## Series resistance when the source access is not ohmic

The transconductance loss caused by series resistance is usually written with two constants, $R_s$ and $R_d$. This section replaces them by current-dependent voltage drops, derives the first correction, and evaluates it for a model InGaAs quantum-well transistor with intrinsic transconductance $g_m=$ 3 mS/µm.

### Where the assumption enters

Take an n-channel transistor in quasi-static operation, with no gate current and no separate body terminal. The drain current per unit width, $J>0$, then passes through the source access, the channel and the drain access. Currents and conductances are per unit width, so a resistance has the unit Ω µm.

Let $V_{GS}$ and $V_{DS}$ be the terminal voltages, and let $V_s(J)$ and $V_d(J)$ be the drops in the source and drain access. The intrinsic voltages are

$$v_{gs}=V_{GS}-V_s(J),\qquad v_{ds}=V_{DS}-V_s(J)-V_d(J).$$

The intrinsic device obeys $dJ=g_m\,dv_{gs}+g_d\,dv_{ds}$. At fixed $V_{DS}$, with $r_s=dV_s/dJ$ and $r_d=dV_d/dJ$,

$$dJ=g_m\,(dV_{GS}-r_s\,dJ)-g_d\,(r_s+r_d)\,dJ .$$

Collecting the terms in $dJ$ gives the terminal transconductance $G=dJ/dV_{GS}$:

$$G=\frac{g_m}{1+g_m r_s+g_d(r_s+r_d)}. \tag{1}$$

No assumption about the shape of $V_s(J)$ or $V_d(J)$ has been used so far. The ohmic assumption is the next step: $V_s=R_sJ$ and $V_d=R_dJ$ with constant $R_s$ and $R_d$. It makes $r_s=R_s$ and $r_d=R_d$, and (1) becomes

$$G_0=\frac{g_m}{1+g_mR_s+g_d(R_s+R_d)}. \tag{2}$$

In saturation with $g_d=0$, the drain resistance drops out and $G_0=g_m/(1+g_mR_s)$. This requires that the intrinsic drain voltage, after the access drops, still lies in the range where $g_d=0$.

### The first correction to the transconductance

Now let $r_s=R_s+\delta_s$ and $r_d=R_d+\delta_d$, where $R_s$ and $R_d$ are the slopes at zero current. Compare $G$ with $G_0$ at the same intrinsic $g_m$ and $g_d$. Expanding (1) to first order in the two increments gives

$$\frac{G-G_0}{G_0}\simeq-\frac{(g_m+g_d)\,\delta_s+g_d\,\delta_d}{1+g_mR_s+g_d(R_s+R_d)}. \tag{3}$$

For $g_d=0$ the right-hand side is $-G_0\delta_s$. A nonlinear drain access then leaves $G$ unchanged, just as an ohmic one does.

To find $\delta_s$, a model of the source access is needed. Let it consist of an ohmic contact of resistance $R_c$ in series with a uniform region of length $L$ between contact and gate edge. The region has a fixed sheet electron density $n$, so its current is pure drift. Its speed $v$ at field magnitude $E$ follows the model law

$$v=\frac{\mu E}{1+\mu E/v_m},$$

with low-field mobility $\mu$ and limiting speed $v_m$. Solving for the field gives $E=v/[\mu(1-v/v_m)]$. With $J=qnv$, the total source drop is

$$V_s(J)=R_cJ+\frac{R_aJ}{1-J/J_m},\qquad R_a=\frac{L}{qn\mu},\qquad J_m=qnv_m, \tag{4}$$

for $0\le J<J_m$. The zero-current slope is $R_s=R_c+R_a$. Writing $x=J/J_m$ and differentiating (4),

$$r_s=R_c+\frac{R_a}{(1-x)^2},\qquad
\delta_s=R_a\left[2x+\frac{x^2(3-2x)}{(1-x)^2}\right]. \tag{5}$$

The leading term is $\delta_s\simeq2R_ax$. In saturation with $g_d=0$, the first correction is therefore

$$\boxed{\frac{G-G_0}{G_0}\simeq-2G_0R_a\frac{J}{J_m}} \tag{6}$$

The factor 2 comes from the derivative. The ratio of voltage to current, $V_s/J=R_c+R_a/(1-x)$, rises by $R_ax$ to first order. Inserting this ratio into (2) in place of $R_s$ would capture half of the first correction.

### The first correction to the drive current

For the drive current, assume in addition that the saturated intrinsic device obeys $J=g_m(v_{gs}-V_T)$ with constant $g_m$ and threshold voltage $V_T$. With the terminal overdrive $V_{ov}=V_{GS}-V_T$,

$$J=g_m\left[V_{ov}-V_s(J)\right]. \tag{7}$$

An ohmic source gives $J_0=G_0V_{ov}$, while a source without resistance gives $g_mV_{ov}$. Ohmic resistance thus reduces drive current and transconductance by the same factor, $1/(1+g_mR_s)$.

For the nonlinear source, (4) gives $V_s\simeq R_sJ+R_aJ^2/J_m$. At fixed overdrive, (7) becomes

$$(1+g_mR_s)J+g_mR_a\frac{J^2}{J_m}\simeq(1+g_mR_s)J_0 .$$

Put $J=J_0+\delta J$ and keep first-order terms:

$$\frac{\delta J}{J_0}\simeq-G_0R_a\frac{J_0}{J_m}. \tag{8}$$

This is half of the relative correction in (6) evaluated at $J=J_0$. Using the slightly shifted current in (6) would change that expression at second order, so the factor of two also holds when both quantities are compared at fixed overdrive.

### Size in the model transistor

Set $g_d=0$ and take an ohmic reference current $J_0=$ 0.3 mA/µm. The source parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---:|
| Contact resistance $R_c$ | 80 Ω µm |
| Access length $L$ | 100 nm |
| Sheet density $n$ | 4 × 10¹² cm⁻² |
| Mobility $\mu$ | 3000 cm²/(V s) |
| Limiting speed $v_m$ | 3 × 10⁷ cm/s |

They give $R_a=$ 52.0 Ω µm, $R_s=$ 132 Ω µm and $J_m=$ 1.92 mA/µm. Hence $g_mR_s=$ 0.396 and $J_0/J_m=$ 0.156. The ohmic formula already lowers the transconductance by 28.4 % from its intrinsic value. The overdrive that gives $J_0$ with an ohmic source is 0.140 V.

The next table compares the ohmic result, the first correction and the full model (4). The resistance and transconductance are taken at the fixed current $J_0$, and the drive current at the fixed overdrive just found.

| Quantity | Ohmic | First correction | Full model |
|---|---:|---:|---:|
| $r_s$ (Ω µm) | 132 | 148 | 153 |
| $G$ (mS/µm) | 2.15 | 2.07 | 2.06 |
| $J$ (mA/µm) | 0.300 | 0.295 | 0.294 |

By (6), the transconductance falls by a further 3.49 % relative to $G_0$; by (8), the drive current falls by 1.74 % relative to $J_0$. The full model gives 4.32 % and 1.98 %, respectively.

The full-model transconductance falls more and more steeply as the current rises, pulling away from the straight line of the first correction. The plot shows both against the drain current $J$, together with the constant ohmic value $G_0$, for fixed $g_m=$ 3 mS/µm, $g_d=0$ and the source parameters of the model transistor.

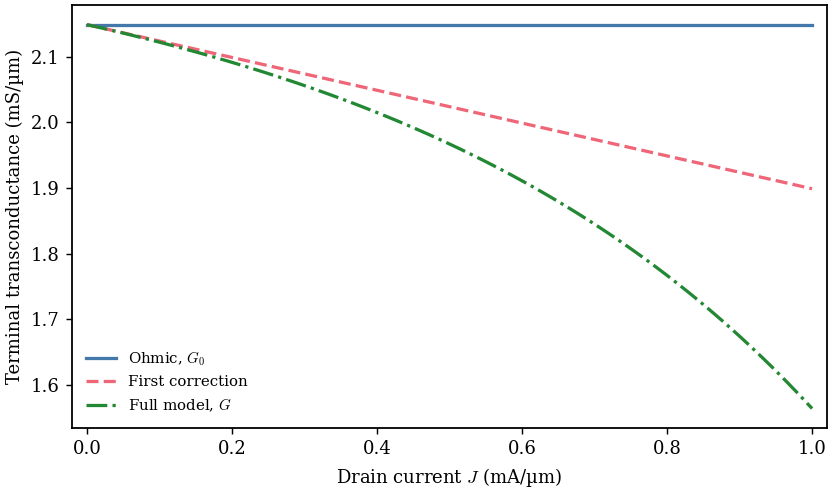

Equation (5) also measures the part of $\delta_s$ left out of the first correction. Its ratio to the retained term is

$$\frac{x(3-2x)}{2(1-x)^2},$$

which equals 0.294 at $J_0$. The expansion is thus controlled by the ratio of the operating current to the limiting current of the access region. Formula (1) itself needs no such expansion: under its stated premises it holds at any bias once $r_s$ and $r_d$ are the slopes of the access drops at that bias.